## Why does $S(O_h)$ of a Jahn–Teller MnO$_6$ octahedron change when the octahedron is merely tilted?

I am computing the continuous symmetry measure of the MnO$_6$ unit in a model of LaMnO$_3$. All dimensions are assumed, not measured. Mn is at the origin, and the oxygens form three opposite pairs along mutually perpendicular directions, with Mn–O lengths of 2.18 Å, 1.90 Å and 1.97 Å. The whole unit is rotated by an assumed 12° about the $[110]$ direction of the pseudocubic axes $x,y,z$. One oxygen of each pair has these coordinates, and its partner has the opposite ones:

| oxygen | $x$ (Å) | $y$ (Å) | $z$ (Å) |
|---|---|---|---|
| $+x$ | 2.156 | 0.024 | -0.320 |
| $+y$ | 0.021 | 1.879 | 0.279 |
| $+z$ | 0.290 | -0.290 | 1.927 |

I average over the 48 operations of $O_h$, written in the pseudocubic axes, and get $S=$ 3.21. If I undo the tilt first, I get $S=$ 0.347. No bond length or bond angle differs between the two. Which assumption of the group-average formula is responsible, and how large is its correction?

---

## Answer

The assumption is the **fixed orientation** of the symmetry axes. With it, the formula counts a rigid rotation as a distortion. Without it, the first correction subtracts the rotational part of the displacements. In your model this first correction amounts to 88.5% of the value you obtained.

### Where the assumption enters

Put the origin at the centroid of the atoms, which is the Mn position here. Mn then contributes zero to every sum below, so $k$ runs over the six oxygens. Let $e_k$ be the unit vectors $\pm\hat x,\pm\hat y,\pm\hat z$, and let the operation $g$ permute the labels by $g e_k=e_{\pi_g(k)}$. The measure is

$$S=100\,\frac{\min_P\sum_k|Q_k-P_k|^2}{N},\qquad N=\sum_k|Q_k|^2,$$

where $P$ runs over the structures with $gP_k=P_{\pi_g(k)}$ for all $g$. The size of $P$ is free.

Define $(A_gX)_k=g^{-1}X_{\pi_g(k)}$. Each $A_g$ preserves $\sum_k|X_k|^2$, and $A_gA_h=A_{hg}$. The average

$$\Pi=\frac1{|G|}\sum_g A_g$$

therefore satisfies $\Pi^2=\Pi=\Pi^{T}$. It is the orthogonal projection onto the symmetric structures, and the minimiser is $P=\Pi Q$.

This step uses the fixed orientation: the matrices $g$ are the same for every candidate $P$, so the candidates form a linear subspace. If the axes may turn, they no longer do. Take a regular octahedron $e_k$ and a copy of it turned by $\theta$ about $z$, and add the two vertex by vertex. The sum has vertices at distance $2\cos(\theta/2)$ in the $xy$ plane and at distance 2 along $z$. For $0<\theta<\pi/2$ this is not a regular octahedron, so no linear projection onto the enlarged set exists.

For $O_h$ the subspace is one-dimensional. The operations that leave $e_k$ in place form a $C_{4v}$ group, which forces $P_k$ to lie along $e_k$, and the other operations make all six lengths equal. Hence

$$P_k=\rho\,e_k,\qquad \rho=\frac16\sum_k e_k\cdot Q_k,\qquad S_{\rm fix}=100\left(1-\frac{6\rho^2}{N}\right).$$

### Dropping it: the first correction

Now let a rotation $R$ act on the structure before the projection, with the labels kept. Since $N$ does not change,

$$S(R)=100\left(1-\frac{F(R)^2}{6N}\right),\qquad F(R)=\sum_k e_k\cdot RQ_k .$$

The free-orientation measure $S_{\rm free}$ is the minimum of $S(R)$, reached where $|F|$ is largest. Rotations suffice, because $O_h$ contains the inversion.

Write $Q_k=\rho e_k+u_k$, with $u_k/\rho$ of order $\varepsilon\ll1$. For $u=0$ one has $F=2\rho\,\mathrm{tr}R$ with $-1\le\mathrm{tr}R\le3$, so $|F|$ is largest at $R=1$. For small $\varepsilon$ the best rotation is therefore a small one. Describe it by a rotation vector $\omega$ of order $\varepsilon$:

$$RQ_k=Q_k+\omega\times Q_k+\tfrac12\,\omega\times(\omega\times Q_k)+\dots$$

**Linear term.** Since $e_k\cdot(\omega\times Q_k)=\omega\cdot(Q_k\times e_k)$, it equals $\omega\cdot\tau$ with

$$\tau=\sum_k Q_k\times e_k=\sum_k u_k\times e_k .$$

**Quadratic term.** To second order $Q_k$ may be replaced by $\rho e_k$. With $\sum_k(\omega\cdot e_k)^2=2\omega^2$,

$$\frac{\rho}{2}\sum_k\left[(\omega\cdot e_k)^2-\omega^2\right]=\frac{\rho}{2}\,(2-6)\,\omega^2=-2\rho\,\omega^2 .$$

Together,

$$F=6\rho+\omega\cdot\tau-2\rho\,\omega^2+O(\varepsilon^3).$$

The maximum lies at $\omega=\tau/(4\rho)$ and raises $F$ by $\tau^2/(8\rho)$. Then $F^2/6=6\rho^2+\tau^2/4+O(\varepsilon^3)$, and

$$\boxed{S_{\rm free}=S_{\rm fix}-100\,\frac{\tau^2}{4N}+O(\varepsilon^3)}$$

The nearest symmetric structure also turns. In the original frame it is, to first order, $P_k=\rho\,(e_k-\omega\times e_k)$.

### What the correction removes

A small rigid rotation about a unit vector $a$ displaces the vertices along $a\times e_k$. For two such vectors,

$$\sum_k(a\times e_k)\cdot(b\times e_k)=6\,a\cdot b-2\,a\cdot b=4\,a\cdot b .$$

The three Cartesian rotations are thus mutually orthogonal, each with squared norm 4. The overlap of $u$ with the rotation about $a$ is $-a\cdot\tau$. Hence $\tau^2/4$ is the squared length of the part of $u$ that lies in the space of rigid rotations.

In $O_h$ these rotations transform as $T_{1g}$. The Jahn–Teller stretches, which lengthen or shorten opposite bonds together at fixed mean length, transform as $E_g$. The two spaces are orthogonal, so at second order the correction removes the tilt and leaves the Jahn–Teller part intact.

### Your octahedron

For this geometry the best rotation can also be found without an expansion. Let $d_i$ be the three bond lengths and $T$ the tilt, so that $Q_{\pm i}=\pm d_i\,T\hat e_i$, where $\hat e_i$ is the unit vector along axis $i$. Then

$$F(R)=2\sum_i d_i\,(RT)_{ii}.$$

Diagonal elements of a rotation matrix satisfy $|(RT)_{ii}|\le1$, so $|F|\le2\sum_i d_i$. The choice $R=T^{-1}$ reaches this bound. With $\bar d$ the mean length and $\delta_i=d_i-\bar d$,

$$S_{\rm free}=100\left(1-\frac{(\sum_i d_i)^2}{3\sum_i d_i^2}\right)=100\,\frac{\sum_i\delta_i^2}{\sum_i d_i^2}.$$

This is the value you found after undoing the tilt. It contains bond lengths and no angle.

The numbers for the assumed model are:

| quantity | value |
|---|---|
| $S_{\rm fix}$, pseudocubic axes | 3.21 |
| first correction, $-100\,\tau^2/(4N)$ | −2.84 |
| $S_{\rm fix}$ plus first correction | 0.371 |
| $S_{\rm free}$, without expansion | 0.347 |
| full change, $S_{\rm free}-S_{\rm fix}$ | −2.87 |

The first correction is 8.19 times as large as the $S_{\rm free}$ that remains. The estimate $|\omega|=|\tau|/(4\rho)$ gives a rotation of 12.03°, against the 12° put into the model.

The third and fourth rows differ by 0.024, which is the sum of all terms beyond second order. This is 6.8% of $S_{\rm free}$ but 0.83% of the full change: the error of the large subtracted term weighs more heavily on the small remainder. For the final value, use the minimised rotation.

The fixed axes also affect the size of the nearest octahedron. Its centre-to-vertex distance is 1.987 Å with the pseudocubic axes and $\bar d=$ 2.017 Å with free axes. The projection onto misaligned axes shortens it.

### How much tilt is enough to matter?

For a regular octahedron turned by $\theta$ about any axis, $\mathrm{tr}R=1+2\cos\theta$, and

$$S_{\rm fix}=100\left[1-\frac{(1+2\cos\theta)^2}{9}\right]=\frac{200}{3}\,\theta^2+O(\theta^4),$$

with $\theta$ in radians. This octahedron is undistorted, so the whole value comes from the choice of axes. Setting the leading term equal to the Jahn–Teller value gives

$$\theta_*=\sqrt{\frac{3\,S_{\rm free}}{200}} .$$

For your bond lengths $\theta_*$ is 4.13°. At that tilt, half of $S_{\rm fix}$ is rotation, to leading order. Your assumed tilt is 2.90 times larger, and the rotational part grows as the square of the angle.

$S_{\rm fix}$ climbs with the tilt while $S_{\rm free}$ stays level. Both are plotted on a logarithmic scale against the tilt about $[110]$, together with $S_{\rm fix}$ plus the first correction, for fixed Mn–O lengths of 2.18 Å, 1.90 Å and 1.97 Å. The corrected value stays close to $S_{\rm free}$ at small tilts and drifts above it as the tilt grows.

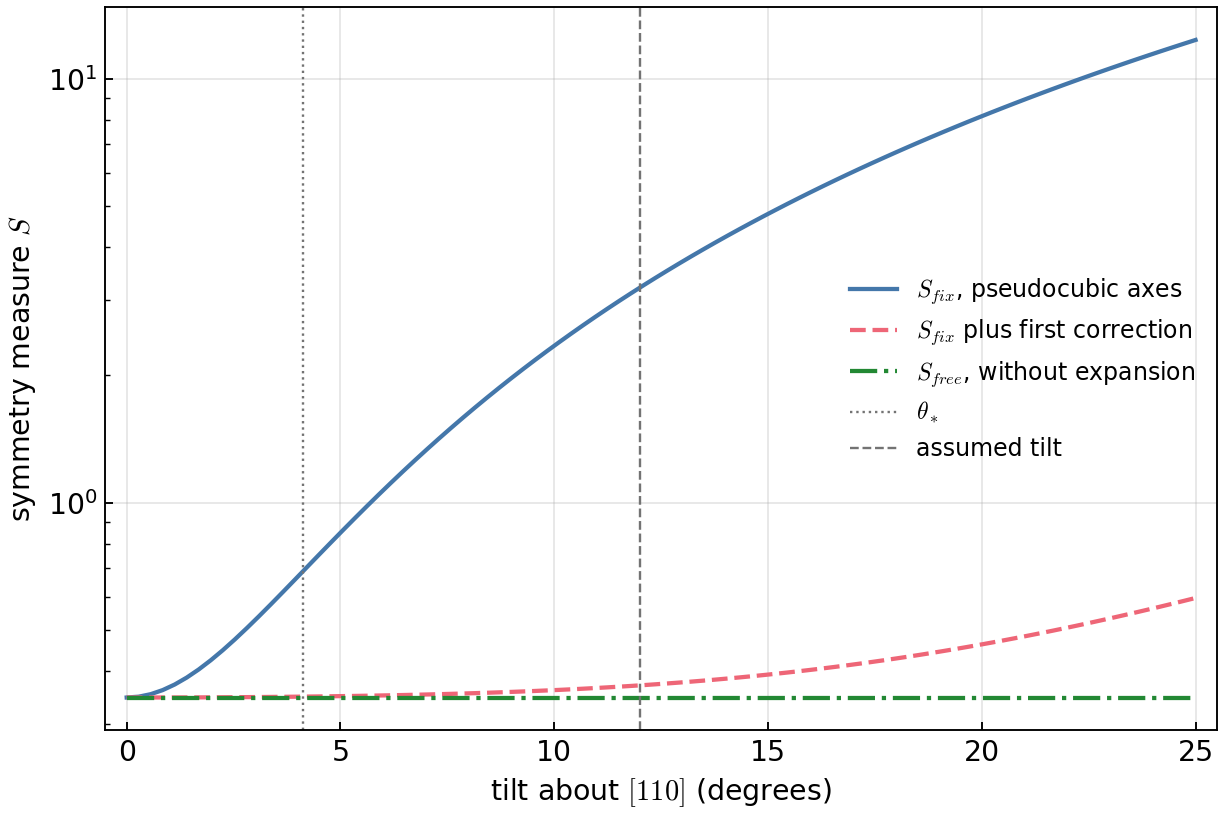

### Which value to quote

The two values answer different questions. $S_{\rm fix}$ is the distance to a regular octahedron whose axes lie along the pseudocubic axes, so it measures tilt and deformation together. $S_{\rm free}$ is the distance to a regular octahedron in any orientation, so it measures deformation alone. For the Jahn–Teller distortion, minimise over $R$ first and then apply the group average in the rotated frame. There the average is again an orthogonal projection, and $0\le S\le100$ still holds.